# Appendix. Oscillating hybridisation gap of a topological-insulator film

## A.1 Premises and conventions

A film occupies $0\le z\le d$ and is translation invariant in the plane. The in-plane wave vector is $\mathbf k=(k_x,k_y)$, with modulus $k$, and $\Gamma$ is the point $\mathbf k=0$. The Pauli matrices $\tau_i$ act on two orbitals of opposite parity, and the Pauli matrices $s_i$ act on spin. A prime denotes $\partial_z$, and $\|f\|^2=\int_0^d|f|^2\,dz$.

**Premise 1 (Hamiltonian).** The electrons do not interact and obey the four-band Hamiltonian

$$
H=(M-B_1k_z^2-B_2k^2)\,\tau_z-A_1k_z\,\tau_y+A_2\,\tau_x\,(k_xs_y-k_ys_x),\qquad k_z=-i\partial_z . \tag{A1}
$$

The coefficients are real and independent of $z$ and $d$. The constants $A_1,A_2,B_1,B_2$ are positive, so that $M>0$ is the inverted band ordering. The terms proportional to the unit matrix, $C+D_1k_z^2+D_2k^2$, are set to zero; in particular $D_1=0$. The states of negative energy are occupied.

**Premise 2 (surfaces).** All four components of the wave function vanish at $z=0$ and at $z=d$. The film is then invariant under time reversal, which is $is_y$ times complex conjugation, and under inversion, which is $\tau_z$ combined with the inversion of the coordinates about a point of the midplane.

**Premise 3 (oscillatory regime).** The parameters satisfy $4B_1M>A_1^2$. The two wave numbers

$$
\gamma=\frac{A_1}{2B_1},\qquad \kappa=\sqrt{\frac{M}{B_1}-\frac{A_1^2}{4B_1^2}} \tag{A2}
$$

are then real and positive, and $M=B_1(\gamma^2+\kappa^2)$. Where $M$ is varied outside this regime, the text says so.

**Premise 4 (topological reference).** Equation (A1) is the long-wavelength form of a lattice film with the same two symmetries. When $M$ is varied at fixed $d$, this film stays gapped in the rest of the Brillouin zone, and it is a trivial insulator for $M<0$. This premise enters in Section A.7 and is not needed for the gap.

The hybridisation gap $\Delta(d)$ is defined as the distance between the lowest empty and the highest occupied level at $\Gamma$.

## A.2 Reduction to a scalar eigenvalue problem

This section holds for any real $M$. At $\Gamma$ the Hamiltonian does not act on spin, so each level is spin degenerate, and for either spin it equals

$$
h=\begin{pmatrix}L&A_1\partial_z\\-A_1\partial_z&-L\end{pmatrix},\qquad L=M+B_1\partial_z^2 . \tag{A3}
$$

With Premise 2, $h$ is a real, self-adjoint, regular differential operator on a finite interval. Its spectrum is therefore discrete, and its eigenfunctions form a complete set and can be chosen real. For a spinor with components $u$ and $v$ the eigenvalue equations are

$$
Lu+A_1v'=Eu,\qquad -A_1u'-Lv=Ev .
$$

Introduce $f=u+v$ and $g=u-v$. The difference and the sum of the two equations give

$$
Qf=Eg,\qquad Q^\dagger g=Ef, \tag{A4}
$$

where

$$
Q=B_1\partial_z^2+A_1\partial_z+M,\qquad Q^\dagger=B_1\partial_z^2-A_1\partial_z+M .
$$

Let $R$ be the reflection $(Rf)(z)=f(d-z)$. It preserves the norm, squares to one and reverses the sign of $\partial_z$, so that $RQ=Q^\dagger R$. At $\Gamma$ inversion is $P=\tau_zR$. It sends $(u,v)$ to $(Ru,-Rv)$, and hence $(f,g)$ to $(Rg,Rf)$. Since $P$ commutes with $h$, the eigenstates can be given a parity $\eta=\pm1$, and a state of parity $\eta$ has $g=\eta Rf$.

On inserting $g=\eta Rf$, both equations (A4) become $RQf=\eta Ef$. The problem is thus reduced to

$$
Kf=\varepsilon f,\qquad K=RQ,\qquad f(0)=f(d)=0,\qquad E=\eta\,\varepsilon . \tag{A5}
$$

The operator $K$ represents $h$ in the even-parity sector, so it too is self-adjoint, with a complete set of real eigenfunctions. Each eigenvalue $\varepsilon_j$ of $K$ yields an even Kramers pair at $E=\varepsilon_j$ and an odd Kramers pair at $E=-\varepsilon_j$. The spectrum is symmetric about zero, and

$$
\Delta=2\min_j|\varepsilon_j| . \tag{A6}
$$

## A.3 Thicknesses at which the gap vanishes

Because $R$ is invertible, $K$ has the eigenvalue zero if and only if $Qf=0$ has a nonzero solution that vanishes at both surfaces. With (A2),

$$
Q=B_1\left[(\partial_z+\gamma)^2+\kappa^2\right],
$$

so the solutions of $Qf=0$ are the combinations of $e^{-\gamma z}\sin\kappa z$ and $e^{-\gamma z}\cos\kappa z$. The condition $f(0)=0$ removes the second and leaves the multiples of

$$
\varphi(z)=e^{-\gamma z}\sin\kappa z . \tag{A7}
$$

On the half-line $z\ge0$, the pair $f=\varphi$, $g=0$ solves (A4) with $E=0$: it is the surface state of a semi-infinite crystal. Its squared norm follows from $\sin^2\kappa z=(1-\cos2\kappa z)/2$:

$$
\mathcal N=\int_0^\infty\varphi^2\,dz=\frac{1}{4\gamma}-\frac{\gamma}{4(\gamma^2+\kappa^2)}=\frac{B_1\kappa^2}{4\gamma M} . \tag{A8}
$$

In the film, the remaining condition $f(d)=0$ requires $\sin\kappa d=0$. Hence the gap vanishes if and only if

$$
d=d_n=\frac{n\pi}{\kappa},\qquad n=1,2,3,\dots \tag{A9}
$$

No expansion in the thickness has been made, so (A9) is exact under Premises 1–3, including $n=1$. The gap closes when a node of the state bound to one surface falls on the other surface. The zero eigenvalue of $K$ is then nondegenerate, since its eigenfunction must be a multiple of $\varphi$.

If Premise 3 is dropped and $4B_1M\le A_1^2$, the solution with $f(0)=0$ is $e^{-\gamma z}\sinh|\kappa|z$, or $ze^{-\gamma z}$ in the case of equality. Neither vanishes at any $z>0$. For such $M$, which include all negative values, the gap at $\Gamma$ is open at every thickness.

## A.4 Isolation of the lowest level

To obtain the gap from a single eigenvalue, we show that at large $d$ one eigenvalue of $K$ tends to zero while all others stay a finite distance away.

**Bulk bound.** For a plane wave $e^{iqz}$, (A3) gives the energies $\pm E_b(q)$, with

$$
E_b(q)^2=(M-B_1q^2)^2+A_1^2q^2=B_1^2\,(q^2-\kappa^2+\gamma^2)^2+A_1^2\kappa^2 . \tag{A10}
$$

The second form follows on substituting $M=B_1(\gamma^2+\kappa^2)$ and $A_1=2B_1\gamma$. It shows that $E_b(q)\ge A_1\kappa$ for all real $q$.

**At most one eigenvalue lies below this bound.** Let $f$ be real and vanish at both surfaces. In the square of $Qf=Lf+A_1f'$ the cross term is a total derivative,

$$
2A_1f'Lf=A_1\left(Mf^2+B_1f'^2\right)' .
$$

Integration over the film, together with $\|Kf\|=\|Qf\|$, gives

$$
\|Kf\|^2=\|Lf\|^2+A_1^2\|f'\|^2+A_1B_1\left[f'(d)^2-f'(0)^2\right]. \tag{A11}
$$

Expand $f$ in the orthonormal functions $\sqrt{2/d}\,\sin q_mz$, where $q_m=m\pi/d$, and call the coefficients $c_m$. Because $f$ vanishes at the ends, integration by parts shows that $Lf$ has the sine coefficients $(M-B_1q_m^2)c_m$ and that $f'$ has the cosine coefficients $q_mc_m$. By Parseval's theorem the first two terms on the right of (A11) add up to $\sum_mE_b(q_m)^2c_m^2$. Therefore

$$
f'(0)=0\quad\Longrightarrow\quad\|Kf\|\ge A_1\kappa\,\|f\| . \tag{A12}
$$

Suppose that $K$ had two orthogonal eigenfunctions with $|\varepsilon|<A_1\kappa$. Every nonzero combination of them would satisfy $\|Kf\|<A_1\kappa\|f\|$. One such combination has $f'(0)=0$, since this is a single linear condition on two coefficients, and that contradicts (A12). Hence at most one eigenvalue has $|\varepsilon|<A_1\kappa$. By (A12) again, its eigenfunction has $f'(0)\ne0$.

**One such eigenvalue exists at large thickness.** The trial function

$$
t(z)=\varphi(z)-\varphi(d)\,\frac zd
$$

vanishes at both surfaces. Since $Q\varphi=0$, it obeys $Qt=-\varphi(d)(A_1+Mz)/d$, so that

$$
\|Kt\|\le\sqrt d\,\left(M+\frac{A_1}{d}\right)e^{-\gamma d} .
$$

Meanwhile $\|t\|^2\to\mathcal N$ as $d\to\infty$. Expansion of $t$ in the eigenfunctions of $K$ gives $\min_j|\varepsilon_j|\le\|Kt\|/\|t\|$, and the right side tends to zero. For sufficiently large $d$ there is thus one, and just one, eigenvalue with $|\varepsilon|<A_1\kappa$, and it tends to zero as $d$ grows. We write it as $\varepsilon$, without an index, and scale its eigenfunction so that $f'(0)=\kappa=\varphi'(0)$.

## A.5 The gap at large thickness

**An identity for the eigenvalue.** The mirror image $w=R\varphi$ of the surface state satisfies $Q^\dagger w=RQ\varphi=0$, with $w(0)=\varphi(d)$ and $w(d)=0$. Integration by parts gives

$$
\int_0^d w\,Qf\,dz=\Big[B_1(wf'-w'f)+A_1wf\Big]_0^d+\int_0^d f\,Q^\dagger w\,dz .
$$

The last integral is zero. The boundary terms containing $f$ vanish by Premise 2, and $wf'$ vanishes at $z=d$. What remains is $-B_1w(0)f'(0)=-B_1\kappa\,\varphi(d)$. On the left, (A5) gives $Qf=\varepsilon Rf$, and the substitution $z\to d-z$ turns the integral into $\varepsilon\int_0^d\varphi f\,dz$. Thus

$$
\varepsilon\int_0^d\varphi f\,dz=-B_1\kappa\,e^{-\gamma d}\sin\kappa d . \tag{A13}
$$

The exponential and the oscillating factor both appear here without approximation. It remains to find the limit of the integral.

**Control of the eigenfunction.** Regard $Qf=\varepsilon Rf$ as an inhomogeneous equation with the initial values $f(0)=0$ and $f'(0)=\kappa$. The function $\varphi/(B_1\kappa)$ solves the homogeneous equation with initial value zero and initial slope $1/B_1$, so it is the Green function of this initial-value problem. Variation of constants gives

$$
f(z)=\varphi(z)+\frac{\varepsilon}{B_1\kappa}\int_0^z\varphi(z-y)\,f(d-y)\,dy . \tag{A14}
$$

Let $F$ be the maximum of $|f|$ in the film, and put $\delta=|\varepsilon|/(B_1\kappa\gamma)$. By Section A.4, $\delta\to0$, so we may take $\delta<1$. From $|\varphi(z)|\le e^{-\gamma z}$, the second term of (A14) is at most $\delta F$ in magnitude. It follows that $F\le1+\delta F$, and then that

$$
|f(z)-\varphi(z)|\le\frac{\delta}{1-\delta}
$$

throughout the film. Multiply this bound by $|\varphi|$ and integrate. Adding a bound on the part of (A8) that lies beyond $z=d$ gives

$$
\left|\int_0^d\varphi f\,dz-\mathcal N\right|\le\frac{\delta}{\gamma(1-\delta)}+\frac{e^{-2\gamma d}}{2\gamma} . \tag{A15}
$$

The integral therefore tends to $\mathcal N$. Equation (A13) then shows that $\varepsilon$, and with it $\delta$, is $O(e^{-\gamma d})$. Returning with this estimate to (A15), we find that the integral equals $\mathcal N\,[1+O(e^{-\gamma d})]$.

**Result.** By (A8) and (A2), $B_1\kappa/\mathcal N=4\gamma M/\kappa=2A_1M/(B_1\kappa)$. The energy of the even Kramers pair is consequently

$$
\varepsilon=-\frac{2A_1M}{B_1\kappa}\,e^{-\gamma d}\sin\kappa d\;\left[1+O(e^{-\gamma d})\right], \tag{A16}
$$

and (A6) gives the gap as $\Delta=\Delta_\infty\,[1+O(e^{-\gamma d})]$, with

$$
\boxed{\;\Delta_\infty(d)=\frac{4A_1M}{B_1\kappa}\,\exp\!\left(-\frac{A_1d}{2B_1}\right)|\sin\kappa d|\;} \tag{A17}
$$

This holds under Premises 1–3 for $d\to\infty$ at fixed $M$, $A_1$ and $B_1$. The remainder is a relative one, so the estimate also holds arbitrarily close to the zeros, and the zeros of $\Delta_\infty$ coincide with (A9). Increasing $d$ by $\pi/\kappa$ multiplies $\Delta_\infty$ by $e^{-\pi\gamma/\kappa}$, which is therefore the ratio of its successive maxima.

## A.6 The film as a set of BHZ blocks

At finite in-plane wave vector, (A1) reads

$$
H=h(M_k)+A_2\,\tau_x\,(k_xs_y-k_ys_x),\qquad M_k=M-B_2k^2,
$$

where $h(M_k)$ is (A3) with $M$ replaced by $M_k$. Section A.2 applies to it, since no sign of $M$ was assumed there. Let $\chi_{j+}$ be a real, normalised, even eigenspinor of $h(M_k)$ with eigenvalue $\varepsilon_j(M_k)$. The matrix $\tau_x$ anticommutes with both $h$ and $P$. Hence $\chi_{j-}=\tau_x\chi_{j+}$ is an odd eigenspinor with eigenvalue $-\varepsilon_j(M_k)$.

The in-plane term exchanges $\chi_{j+}$ with $\chi_{j-}$ and flips the spin, so it does not couple different $j$. In the bases $(\chi_{j+}\uparrow,\ \chi_{j-}\downarrow)$ and $(\chi_{j+}\downarrow,\ \chi_{j-}\uparrow)$, and with $k_\pm=k_x\pm ik_y$, the Hamiltonian splits into the blocks

$$
H_j^{(1)}=\begin{pmatrix}\varepsilon_j(M_k)&-iA_2k_-\\ iA_2k_+&-\varepsilon_j(M_k)\end{pmatrix},\qquad
H_j^{(2)}=\begin{pmatrix}\varepsilon_j(M_k)&iA_2k_+\\ -iA_2k_-&-\varepsilon_j(M_k)\end{pmatrix}. \tag{A18}
$$

Time reversal flips the spin and leaves the real spinors $\chi_{j\pm}$ unchanged, so it exchanges the two blocks. This is the Bernevig–Hughes–Zhang (BHZ) form: two time-reversed, two-dimensional Dirac Hamiltonians with a mass that depends on $k$. For the lowest subband of a thick film the mass at $\Gamma$ is (A16). The energies are

$$
E=\pm\sqrt{\varepsilon_j(M_k)^2+A_2^2k^2} . \tag{A19}
$$

They cannot vanish for $k\neq0$. The film is therefore an insulator at every thickness other than the $d_n$.

## A.7 Alternation of the topological index

For a two-dimensional band insulator with time-reversal and inversion symmetry, the Fu–Kane criterion gives the $\mathbb Z_2$ index $\nu$. The sign $(-1)^\nu$ is the product of the parities of the occupied Kramers pairs at the four time-reversal-invariant momenta. The value $\nu=0$ denotes the trivial phase and $\nu=1$ the quantum spin Hall phase.

Fix $d$ and raise $M$ from a negative value, at which $\nu=0$ by Premise 4, to its actual value. By the same premise and (A19), the product can change only when a level crosses zero at $\Gamma$. According to Section A.3 a level reaches zero when $\kappa d=n\pi$, that is, at

$$
M_n=B_1\left(\gamma^2+\frac{n^2\pi^2}{d^2}\right),\qquad n=1,2,3,\dots
$$

At $M=M_n$ the zero eigenvalue of $K$ is nondegenerate, with eigenfunction $\varphi$. Since $\partial K/\partial M=R$, the Hellmann–Feynman theorem gives its slope as $\int_0^d\varphi\,R\varphi\,dz$ divided by $\|\varphi\|^2$. For $\kappa d=n\pi$,

$$
\varphi(z)\,\varphi(d-z)=(-1)^{n+1}e^{-\gamma d}\sin^2\kappa z ,
$$

so the numerator is $(-1)^{n+1}e^{-\gamma d}\,d/2$. Also $\varphi(z+d)^2=e^{-2\gamma d}\varphi(z)^2$, so the denominator is $\mathcal N(1-e^{-2\gamma d})$. With $\mathcal N$ evaluated at $M_n$, the slope is

$$
\left.\frac{\partial\varepsilon}{\partial M}\right|_{M_n}=\frac{(-1)^{n+1}\,d}{4\mathcal N\sinh\gamma d} . \tag{A20}
$$

It is nonzero, so $\varepsilon$ changes sign at each $M_n$. The even pair at $\varepsilon$ and the odd pair at $-\varepsilon$ then exchange their occupations. One occupied Kramers pair changes its parity, and $(-1)^\nu$ is reversed.

The condition $M_n<M$ is equivalent to $n\pi<\kappa d$. For $d\ne d_n$ the number of crossings passed is thus the integer part of $\kappa d/\pi$, and

$$
\nu=\left\lfloor\frac{\kappa d}{\pi}\right\rfloor \bmod 2 . \tag{A21}
$$

Under Premises 1–4 the film is trivial for $d<d_1$, a quantum spin Hall insulator for $d_1<d<d_2$, trivial again for $d_2<d<d_3$, and so on with period $2\pi/\kappa$. Comparison with (A16) shows that a thick film is in the quantum spin Hall phase when $\varepsilon>0$, that is, when the even pair lies above the odd pair.

## A.8 Numerical illustration: a model film of the Sb₂Te₃ kind

Take a model of an ultrathin Sb₂Te₃-type film with the assumed parameters $M$ = 0.2 eV, $A_1$ = 0.1 eV nm and $B_1$ = 0.2 eV nm². The results below belong to this model and are not data on the compound. The coefficients $A_2$ and $B_2$ enter neither the gap at $\Gamma$ nor the index.

These parameters satisfy Premise 3. Equation (A2) gives $\gamma$ = 0.250 nm⁻¹ and $\kappa$ = 0.968 nm⁻¹. The prefactor in (A17) is 413 meV, the decay length is $1/\gamma$ = 4 nm, and successive maxima of $\Delta_\infty$ have the ratio 0.444. By (A9) the first three gap closings lie at 3.24 nm, 6.49 nm and 9.73 nm. The first quantum spin Hall interval lies between the first two of them.

To find the gap without the large-thickness limit, we diagonalise $K$ in the sine basis of Section A.4. Reflection multiplies the $m$th basis function by $(-1)^{m+1}$. The matrix element of $\partial_z$ between the functions $m$ and $l$ is $4ml/[d\,(m^2-l^2)]$ when $m+l$ is odd, and zero otherwise. The nonzero elements of $K$ are therefore

$$
K_{mm}=(-1)^{m+1}\left(M-\frac{B_1m^2\pi^2}{d^2}\right),\qquad
K_{ml}=(-1)^{m+1}\,\frac{4A_1\,ml}{d\,(m^2-l^2)}\quad(m+l\ \text{odd}). \tag{A22}
$$

The table gives the eigenvalue $\varepsilon$ obtained with 60 basis functions, the gap $\Delta=2|\varepsilon|$, the limiting form (A17) and the index (A21). Each listed $|\varepsilon|$ is below $A_1\kappa$ = 96.8 meV, so by Section A.4 it is the eigenvalue that sets the gap. Reducing the basis to 40 functions changes $\varepsilon$ in the last row by 0.06 percent.

| $d$ (nm) | $\kappa d/\pi$ | $\varepsilon$ (meV) | $\Delta$ (meV) | $\Delta_\infty$ (meV) | $\nu$ |
|---|---|---|---|---|---|
| 3 | 0.92 | −30.8 | 61.6 | 45.8 | 0 |
| 5 | 1.54 | 72.3 | 145 | 117 | 1 |
| 8 | 2.47 | −29.5 | 59.1 | 55.6 | 0 |
| 11 | 3.39 | 12.6 | 25.2 | 24.9 | 1 |
| 15 | 4.62 | −4.52 | 9.03 | 9.00 | 0 |
| 18 | 5.55 | 2.27 | 4.54 | 4.54 | 1 |

One gap closing lies between each row and the next. The sign of $\varepsilon$ alternates accordingly, and it is positive in the rows with $\nu=1$. The limiting form differs from the diagonalised gap by 19 percent at 5 nm and by 0.091 percent at 18 nm. The model film is thus a quantum spin Hall insulator with a gap at $\Gamma$ of 145 meV at a thickness of 5 nm, and a trivial insulator with a gap at $\Gamma$ of 59.1 meV at 8 nm.

The energy $\varepsilon$ of the even Kramers pair is plotted against the thickness for $M$ = 0.2 eV, $A_1$ = 0.1 eV nm and $B_1$ = 0.2 eV nm², with the leading term of (A16) as a curve and the diagonalised values of the table as points. The curve changes sign at each $d_n$, of which the first three are marked: there the gap $\Delta=2|\varepsilon|$ closes, and the film passes between the trivial phase ($\varepsilon<0$) and the quantum spin Hall phase ($\varepsilon>0$). The limiting form underestimates $|\varepsilon|$ for the thinnest films and approaches the points as the oscillation decays.

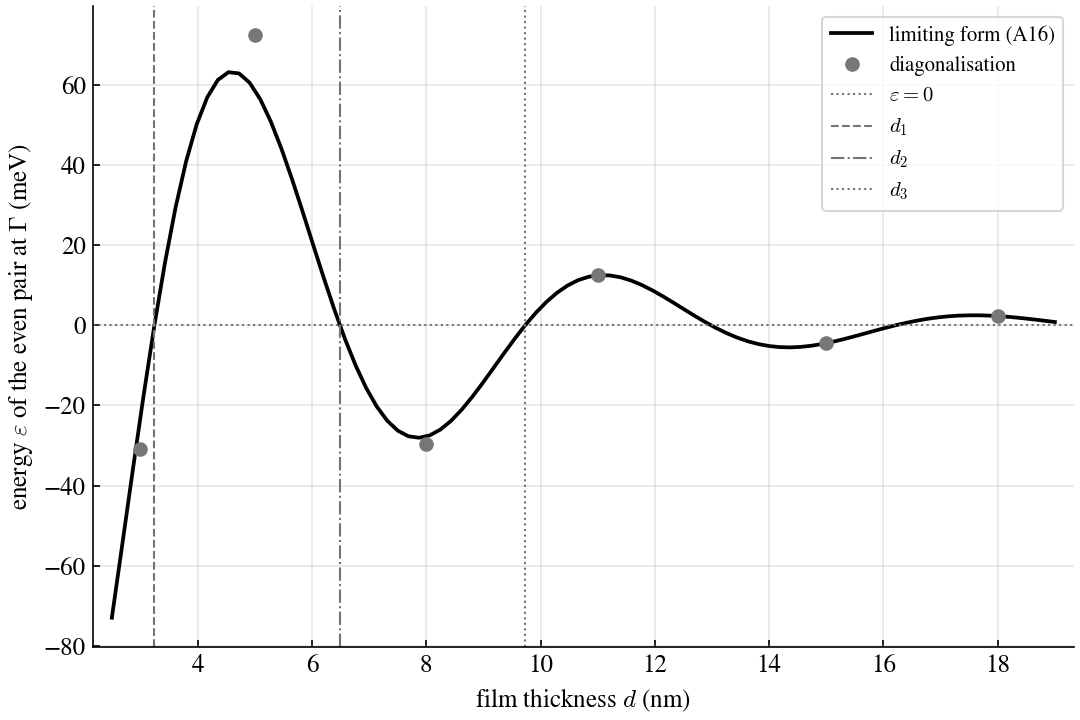

